\section*{Pairing with the Vignale--Singwi interaction: a wrong gap equation and its repair}

Static local-field factors $G_\pm$ specify the pair interaction, but the gap equation also needs the propagators. The attempt below leaves these undressed and is wrong.

\paragraph{Model.}
Take an electron--hole liquid with one parabolic, spin-degenerate band per species and the dielectric constant of germanium, $\epsilon=16.2$ (compiled room-temperature value, Ioffe Institute). Assume masses $m=0.2\,m_e$ and $m_h=0.4\,m_e$ and a common density $n=2 \times 10^{17}\,\mathrm{cm^{-3}}$. Put $k_F=(3\pi^2n)^{1/3}$, $N=mk_F/\pi^2\hbar^2$ and $x=q/2k_F$. The electron Lindhard function and the Coulomb interaction, screened by the holes in the random-phase approximation, are
\begin{equation}
\chi_0=-N\left[\frac12+\frac{1-x^2}{2x}\,\mathrm{artanh}\,x\right],\qquad
\frac1v=\frac{\epsilon\epsilon_0q^2}{e^2}-\frac{m_h}{m}\chi_0 .
\end{equation}
Bubbles and ladders with local vertices sum to the Vignale--Singwi interaction
\begin{equation}
W=v+[v(1-G_+)]^2\chi_{nn}+\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\,(vG_-)^2\chi_S ,
\end{equation}
\begin{equation}
\chi_{nn}=\frac{\chi_0}{1-v(1-G_+)\chi_0},\qquad
\chi_S=\frac{\chi_0}{1+vG_-\chi_0}.
\end{equation}
Longitudinal and transverse spin exchange add to $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2=-3$ for singlets and $+1$ for triplets. Assume constants $NvG_+=0.5$ and $NvG_-=0.8$. Then $\chi_S<0$, so the spin term is repulsive for singlets and attractive for triplets.

Take $W$, evaluated on the Fermi surface, as the irreducible pair vertex between full propagators $\mathcal G$ within an assumed energy $E_c=1$ meV of the Fermi level. There keep only the quasiparticle pole, with assumed weight $Z=0.6$ and mass $m^*=1.2\,m$. With $\omega_j=(2j+1)\pi k_BT$, the linearised gap equation is
\begin{equation}\label{eq:gap}
\Delta(\mathbf k)=-k_BT\sum_j\int\frac{d^3k'}{(2\pi)^3}\,W(|\mathbf k-\mathbf k'|)\,|\mathcal G(k',i\omega_j)|^2\Delta(\mathbf k').
\end{equation}

\paragraph{Wrong attempt.}
Supposing that $G_\pm$ account for all correlations, insert
\begin{equation}\label{eq:bad}
\mathcal G=\frac1{i\omega_j-\xi},\qquad \xi=\frac{\hbar^2k_F(k-k_F)}{m}\qquad\text{(wrong)}.
\end{equation}
The density of states per spin is $N/2$, and for $k_BT\ll E_c$
\begin{equation}\label{eq:log}
k_BT\sum_j\int_{-E_c}^{E_c}\frac{d\xi}{\omega_j^2+\xi^2}=\ln\frac{CE_c}{k_BT},\qquad C=\frac{2\exp\gamma}{\pi},
\end{equation}
with $\gamma$ Euler's constant. A gap proportional to the Legendre polynomial $P_l$ (even $l$ singlet, odd $l$ triplet) then requires $1=\lambda_l\ln(CE_c/k_BT)$, where
\begin{equation}
\lambda_l=-N\int_0^1x\,P_l(1-2x^2)\,W\,dx .
\end{equation}
The singlet coupling $\lambda_0=-2.58$ allows no solution. The triplet coupling $\lambda_1=0.187$ gives
\begin{equation}\label{eq:Tw}
T_{\rm w}=\frac{CE_c}{k_B}\exp\left(-\frac1{\lambda_1}\right)=63\ \mathrm{mK}\qquad\text{(wrong)}.
\end{equation}

\paragraph{Symptom.}
Let $Z\to0$ at fixed $W$ and $m^*$. The right side of \eqref{eq:gap} vanishes at any fixed $T>0$, so the transition temperature must go to zero. Yet \eqref{eq:Tw} is unchanged: it predicts pairing with no quasiparticles left to pair.

\paragraph{Faulty line.}
Equation \eqref{eq:bad} gives the pole unit weight and the band mass. The factors $G_\pm$ enter the vertex $W$ and leave the two propagators still to be dressed.

\paragraph{Mended derivation.}
The model's propagator is
\begin{equation}
\mathcal G=\frac{Z}{i\omega_j-\xi^*},\qquad \xi^*=\frac{\hbar^2k_F(k-k_F)}{m^*}.
\end{equation}
The two propagators supply $Z^2$, and changing variable from $k'$ to $\xi^*$ supplies the density of states $(N/2)\,m^*/m$. Equation \eqref{eq:log} holds with $\xi^*$ in place of $\xi$, so
\begin{equation}
\lambda_l^*=Z^2\frac{m^*}{m}\lambda_l,\qquad
T_c=\frac{CE_c}{k_B}\exp\left(-\frac1{\lambda_1^*}\right).
\end{equation}
Every coupling keeps its sign, and $T_c\to0$ as $Z\to0$.

\paragraph{Size of the error.}
Here $Z^2m^*/m=0.432$, giving $\lambda_0^*=-1.12$, $\lambda_1^*=0.0808$ and $T_c=0.055$ mK. The attempt overestimates the couplings by a factor $2.31$ and the $p$-wave transition temperature by
\begin{equation}
\frac{T_{\rm w}}{T_c}=\exp\left[\frac1{\lambda_1}\left(\frac{m}{Z^2m^*}-1\right)\right]=1100.
\end{equation}
These values rest on the assumed parameters and are the model's, not germanium's.

Dressing the propagators puts $Z^2m^*/m$ into the exponent of $T_c$, which the figure shows against $Z$ for $m^*=1.2\,m$ and for $m^*=m$, at fixed $\lambda_1=0.187$ and $E_c=1$ meV. The wrong result stays at 63 mK whatever the weight, while the mended one falls by orders of magnitude as $Z$ decreases. The two agree only where $Z^2m^*/m=1$: at $Z=1$ for the band mass and at $Z=0.91$ for the assumed $m^*$.

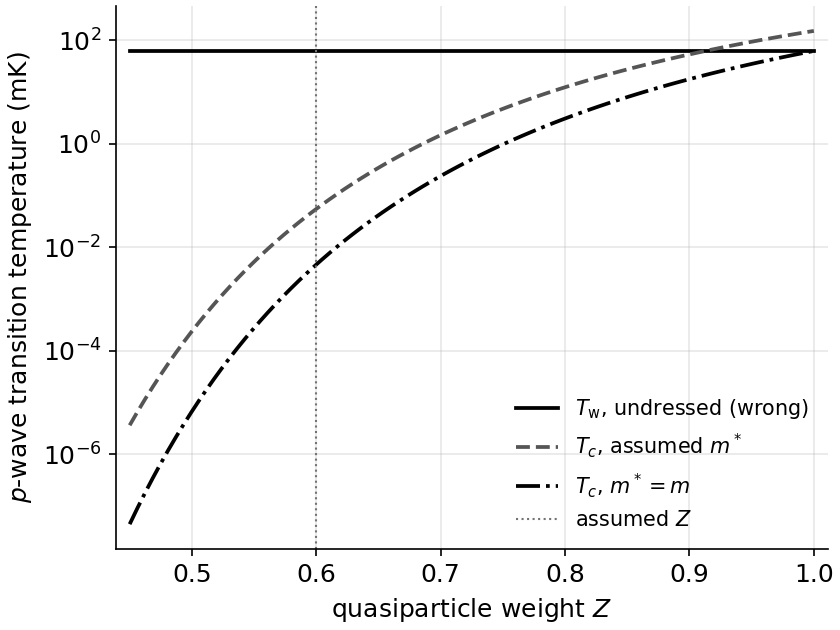

